\section*{Reactive-wall flux with the half-range correction}

A continuum model of a deposition reactor describes a reactive species by its number density $n$ and its diffusion coefficient $D$. The surface chemistry is specified by the probability $s$ that a molecule striking the wall reacts there. To link the two descriptions we need the rate at which molecules strike the wall.

For a Maxwellian gas at rest with mean speed $\bar v$, that rate per unit area is $n\bar v/4$, as shown below. Using it with the continuum density $n_s$ at the wall gives the \emph{uncorrected} wall law
\begin{equation}
J = k_u n_s , \qquad k_u = s\,\frac{\bar v}{4},
\label{eq:unc}
\end{equation}
where $J$ is the net flux into the wall. A Maxwellian at rest carries no net flux, however, so it cannot be the distribution of a gas that feeds a reactive wall. We therefore construct a distribution that does carry the flux $J$, count the molecules that it sends toward and away from the wall, and match those counts to the surface reaction.

\subsection*{Premises and conventions}

The wall is the plane $z=0$ and the gas fills $z>0$. The velocity component along $z$ is $u$, positive away from the wall. The net flux $J$ is counted positive \emph{toward} the wall. The distribution $f(z,u)$ has been integrated over the two velocity components parallel to the wall, so that
\begin{equation}
n(z)=\int_{-\infty}^{\infty} f\,du , \qquad
J=-\int_{-\infty}^{\infty} u f\,du .
\label{eq:moments}
\end{equation}

\begin{enumerate}
\item \textbf{Steady planar state.} Nothing depends on time or on position along the wall, and no external force acts on the molecules.
\item \textbf{Dilute species.} The species, of molecular mass $m$, is a trace in an inert carrier gas. The carrier is uniform, at rest and at the wall temperature $T$. The species collides with the carrier but not with itself, does not disturb the carrier, and is neither made nor consumed in the gas.
\item \textbf{Relaxation model of collisions.} A molecule collides at a frequency $\nu$ that is independent of its velocity. It leaves each collision with a velocity drawn from the Maxwellian at rest at temperature $T$.
\item \textbf{Wall.} A molecule that strikes the wall reacts with probability $s$, where $0<s\le 1$, whatever its velocity. Otherwise it is re-emitted diffusely at temperature $T$. The wall is not otherwise a source of the species.
\item \textbf{Half-range closure.} The diffusive distribution found in the gas is continued to $z=0$. There it is required to satisfy the wall's balance of particle fluxes, rather than the wall condition at each separate velocity.
\end{enumerate}

\subsection*{Step 1: moments of the Maxwellian}

With Boltzmann's constant $k_B$, the normalized Maxwellian for one velocity component is
\begin{equation}
\phi(u)=\frac{1}{\sqrt{2\pi}\,\sigma}\,e^{-u^2/2\sigma^2},
\qquad \sigma^2=\frac{k_BT}{m}.
\label{eq:phi}
\end{equation}
The mean speed is the average of the speed $v$ over the three-dimensional Maxwellian:
\begin{equation}
\bar v=\int_0^\infty \frac{4\pi v^3\,e^{-v^2/2\sigma^2}}{(2\pi\sigma^2)^{3/2}}\,dv
=\sqrt{\frac{8}{\pi}}\,\sigma=\sqrt{\frac{8k_BT}{\pi m}} .
\label{eq:vbar}
\end{equation}
Counting molecules that move in one direction calls for integrals over half the velocity range. The two that we need are
\begin{equation}
\int_0^\infty u\,\phi\,du=\frac{\sigma}{\sqrt{2\pi}}=\frac{\bar v}{4},
\qquad
\int_0^\infty u^2\phi\,du=\frac{\sigma^2}{2}.
\label{eq:half}
\end{equation}
The first follows from $u\phi=-\sigma^2\,d\phi/du$, which makes the integral equal to $\sigma^2\phi(0)$. It shows that the distribution $n\phi$ sends a flux $n\bar v/4$ through a plane in each direction. The second is half of the variance $\sigma^2$, because $u^2\phi$ is even in $u$.

\subsection*{Step 2: the diffusive velocity distribution}

By premise 3, collisions remove molecules of velocity $u$ at the rate $\nu f$ and restore them at the rate $\nu n\phi$. By premises 1 and 2, the difference is balanced by free flight along $z$:
\begin{equation}
u\,\frac{\partial f}{\partial z}=\nu\,\bigl(n\phi-f\bigr).
\label{eq:kin}
\end{equation}
Integration over $u$ makes the right side vanish and gives $dJ/dz=0$. The same net flux therefore crosses every plane parallel to the wall.

To carry that flux, $f$ needs a part that is odd in $u$. We try
\begin{equation}
f=\phi(u)\,\bigl[n(z)+b(z)\,u\bigr].
\label{eq:trial}
\end{equation}
The odd term integrates to zero, so the density of this distribution is $n(z)$, as required. Substituting in Eq.~\eqref{eq:kin} and dividing by $\phi$ gives, with a prime for $d/dz$,
\begin{equation}
u\,n'+u^2\,b'=-\nu\,b\,u .
\end{equation}
For this to hold at every $u$, the powers of $u$ must match separately: $b'=0$ and $b=-n'/\nu$. Thus $n'$ is constant and the density profile is a straight line. The flux in Eq.~\eqref{eq:moments} becomes $J=-b\sigma^2$, which is Fick's law:
\begin{equation}
J=D\,\frac{dn}{dz}, \qquad D=\frac{\sigma^2}{\nu}=\frac{k_BT}{m\nu}.
\label{eq:fick}
\end{equation}
The sign is positive because $J$ points toward the wall while the density rises away from it. Eliminating $b$ in favor of $J$, we obtain the diffusive solution of Eq.~\eqref{eq:kin}:
\begin{equation}
f(z,u)=\phi(u)\left[n(z)-\frac{J\,u}{\sigma^2}\right],
\qquad n(z)=n_s+\frac{J}{D}\,z .
\label{eq:diff}
\end{equation}
This equation also defines $n_s$: it is the value of the linear continuum profile at $z=0$, the quantity that a solution of the diffusion equation supplies at its boundary.

\subsection*{Step 3: the two one-way fluxes}

Let $\Gamma_{\rm in}$ be the flux of molecules moving toward the wall and $\Gamma_{\rm out}$ the flux of those moving away from it. For $\Gamma_{\rm in}$ we integrate over $u<0$, replace $u$ by $-u$, and use the evenness of $\phi$ together with Eq.~\eqref{eq:half}:
\begin{equation}
\Gamma_{\rm in}=\int_{-\infty}^{0}(-u)f\,du
=\int_0^\infty u\,\phi\left[n+\frac{Ju}{\sigma^2}\right]du
=\frac{n\bar v}{4}+\frac{J}{2}.
\label{eq:in}
\end{equation}
The other half of the range gives
\begin{equation}
\Gamma_{\rm out}=\int_0^\infty u\,\phi\left[n-\frac{Ju}{\sigma^2}\right]du
=\frac{n\bar v}{4}-\frac{J}{2}.
\label{eq:out}
\end{equation}
The difference of the two is $J$, in agreement with Eq.~\eqref{eq:moments}. Half of the net flux appears as an excess of molecules moving toward the wall, and half as a deficit of molecules moving away. The quantity $n\bar v/4$ is the \emph{mean} of the two one-way fluxes. The uncorrected law \eqref{eq:unc} takes this mean for the arrival rate and so omits the term $J/2$ in Eq.~\eqref{eq:in}.

\subsection*{Step 4: matching at the wall}

By premise 4, the wall returns the fraction $1-s$ of the arriving molecules with a Maxwellian distribution. Normalized with Eq.~\eqref{eq:half}, this condition reads
\begin{equation}
f(0,u)=(1-s)\,\frac{4\Gamma_{\rm in}}{\bar v}\,\phi(u), \qquad u>0 .
\label{eq:wall}
\end{equation}
It requires $f/\phi$ to be independent of $u$ for the departing molecules, whereas in Eq.~\eqref{eq:diff} that ratio has the slope $-J/\sigma^2$. For $J\neq0$ the two cannot agree at every velocity, which is why the closure is a separate premise. Following premise 5, we multiply Eq.~\eqref{eq:wall} by $u$, integrate over $u>0$, and impose the resulting flux balance:
\begin{equation}
\Gamma_{\rm out}=(1-s)\,\Gamma_{\rm in},
\qquad\text{that is,}\qquad J=s\,\Gamma_{\rm in}.
\label{eq:balance}
\end{equation}
Inserting Eq.~\eqref{eq:in} at $z=0$ gives
\begin{equation}
J=s\left(\frac{n_s\bar v}{4}+\frac{J}{2}\right).
\end{equation}
We collect the terms in $J$ on the left and divide by $1-s/2$. Under premises 1 to 5 the reactive-wall flux is then
\begin{equation}
\boxed{\;J=k_s n_s, \qquad k_s=\frac{s}{1-s/2}\,\frac{\bar v}{4}\;}
\label{eq:result}
\end{equation}
The factor $1/(1-s/2)$ is the half-range, or Motz--Wise, correction. The collision frequency has dropped out, so the rate coefficient $k_s$ is fixed by $s$, $T$ and $m$.

Since $k_u/k_s=1-s/2$, the uncorrected coefficient falls short by the fraction $s/2$, and the two laws merge as $s\to0$. At $s=1$, Eq.~\eqref{eq:result} gives $J=n_s\bar v/2$, which is twice the uncorrected flux \emph{at the same} $n_s$. Step 3 explains the factor: when $\Gamma_{\rm out}=0$ and the mean of the two one-way fluxes is $n_s\bar v/4$, the arriving flux must be twice that mean.

At $s=1$ the bracket in Eq.~\eqref{eq:diff}, taken at the wall, changes sign at $u=\sqrt{\pi/2}\,\sigma$. The zero value of $\Gamma_{\rm out}$ thus comes from a cancellation between positive and negative parts of the integrand. The continued distribution is a means of matching fluxes and is not to be read as the velocity distribution of the molecules leaving the wall.

\subsection*{Step 5: the boundary condition for a reactor model}

Equating the diffusive flux \eqref{eq:fick} to the wall flux \eqref{eq:result} gives a boundary condition on the continuum density:
\begin{equation}
D\left.\frac{dn}{dz}\right|_{z=0}=k_s n_s ,
\qquad
\frac{1}{k_s}=\frac{4}{s\bar v}-\frac{2}{\bar v}.
\label{eq:robin}
\end{equation}
The correction lowers the surface resistance $1/k_u=4/(s\bar v)$ by $2/\bar v$, an amount independent of $s$. Multiplying the resistance by $D$ turns it into a length:
\begin{equation}
\ell=\frac{D}{k_s}=\Lambda\left(\frac{2}{s}-1\right),
\qquad \Lambda=\frac{2D}{\bar v}.
\label{eq:ell}
\end{equation}
The linear profile, extended behind the wall, reaches zero at $z=-\ell$. For the uncorrected law the corresponding length is $D/k_u=\ell+\Lambda$.

Now consider a stagnant layer of thickness $\delta$ with the continuum density held at $n(\delta)=n_0$. The straight line that meets this condition and Eq.~\eqref{eq:robin} is $n=n_0(z+\ell)/(\delta+\ell)$, so
\begin{equation}
J=\frac{n_0}{\delta/D+1/k_s}=\frac{Dn_0}{\delta+\ell},
\qquad
n_s=\frac{\ell}{\delta+\ell}\,n_0 .
\label{eq:layer}
\end{equation}
Replacing $\ell$ by $\ell+\Lambda$ gives the flux $J_u$ and wall density $n_{s,u}$ that the uncorrected law predicts for the same layer. The ratios are
\begin{equation}
\frac{J}{J_u}=1+\frac{\Lambda}{\delta+\ell},
\qquad
\frac{n_s}{n_{s,u}}=\left(1-\frac{s}{2}\right)\frac{J}{J_u}.
\label{eq:ratios}
\end{equation}
Because $\ell>0$, the relative increase of the flux at fixed $n_0$ is less than $\Lambda/\delta$. As $\Lambda/\delta\to0$ the flux ratio tends to one, while the ratio of wall densities tends to $1-s/2$. In that limit the correction changes the predicted density at the wafer and leaves the deposition rate unchanged.

\subsection*{Step 6: a check without collisions}

Replace the outer boundary by a plane at $z=\delta$ that absorbs every molecule reaching it and emits toward the wall the Maxwellian flux $n_r\bar v/4$ of a reservoir of density $n_r$. Without collisions, each emitted molecule strikes the wall once and either reacts or returns to the reservoir. Direct counting therefore gives $J=s\,n_r\bar v/4$.

To compare, we apply the same flux matching at this plane. Equation~\eqref{eq:in} gives $n(\delta)\,\bar v/4+J/2=n_r\bar v/4$, or $n_r=n(\delta)+2J/\bar v$. Taking $n(\delta)=J(\delta/D+1/k_s)$ from Eq.~\eqref{eq:layer} and using Eq.~\eqref{eq:robin}, we find
\begin{equation}
J=\frac{n_r}{\delta/D+1/k_s+2/\bar v}
=\frac{n_r}{\delta/D+4/(s\bar v)} .
\label{eq:reservoir}
\end{equation}
As $\nu\to0$ the diffusion coefficient grows without bound and $J\to s\,n_r\bar v/4$, which is the directly counted flux. With $k_u$ in place of $k_s$, the limit would be smaller by the factor $1/(1+s/2)$. The half-range factor thus belongs with the continuum density $n_s$; it is not applied to the density of a reservoir that supplies the arriving molecules directly.

\subsection*{Numerical illustration: SiH$_2$ on silicon at 900 K}

Take SiH$_2$ radicals of mass $30.1$ amu above a silicon wafer, with gas and wafer at $T=900$ K. We assume a sticking probability $s=0.6$, a diffusion coefficient $D=500$ cm$^2$/s, a layer thickness $\delta=2$ mm and an outer density $n_0=10^{12}$ cm$^{-3}$. These four values are parameters of a model system, and the results below are those of the model.

Equation~\eqref{eq:vbar} gives $\bar v=796$ m/s. Equation~\eqref{eq:ell} then gives $\Lambda=0.126$ mm and $\ell=0.293$ mm. The two wall laws, used in Eq.~\eqref{eq:layer}, lead to the following values.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Uncorrected & Corrected \\
\hline
Wall rate coefficient (m/s) & $119$ & $170$ \\
Wall density divided by $n_0$ & $0.173$ & $0.128$ \\
Net flux (cm$^{-2}$\,s$^{-1}$) & $2.07 \times 10^{15}$ & $2.18 \times 10^{15}$ \\
\hline
\end{tabular}
\end{center}

With the corrected law, Eq.~\eqref{eq:in} gives an arrival flux of $3.63 \times 10^{15}$ cm$^{-2}$\,s$^{-1}$. The fraction $s$ of it reacts and reproduces the net flux in the table. Each reacting radical delivers one silicon atom, so this net flux is also the deposition rate in atoms per unit area and time.

The half-range correction raises the wall rate coefficient by $42.9$\,\%. The wall density falls by $26.2$\,\% in response, so the deposition rate rises by $5.5$\,\%, below the bound $\Lambda/\delta=6.3$\,\% that follows from Eq.~\eqref{eq:ratios}.

The ratio of the corrected to the uncorrected value is plotted against $s$ for the rate coefficient, the net flux and the wall density, with $T=900$ K, $D=500$ cm$^2$/s and $\delta=2$ mm held fixed. All three ratios tend to one as $s\to0$, and $k_s/k_u$ climbs to 2 at $s=1$. There the wall density has dropped to 0.53 of its uncorrected value, which offsets most of that gain, so the deposition rate rises by only 5.9\,\%.

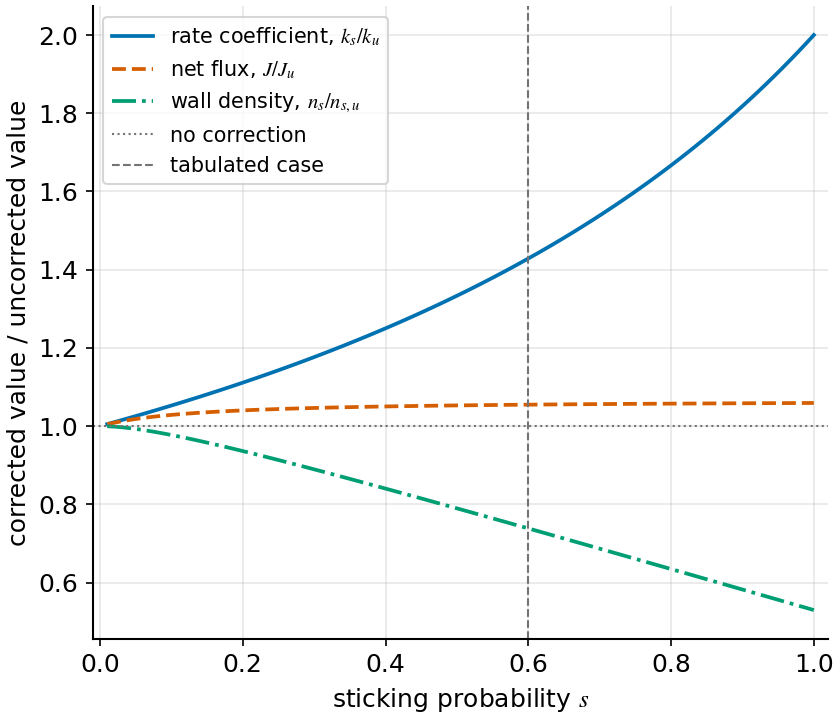

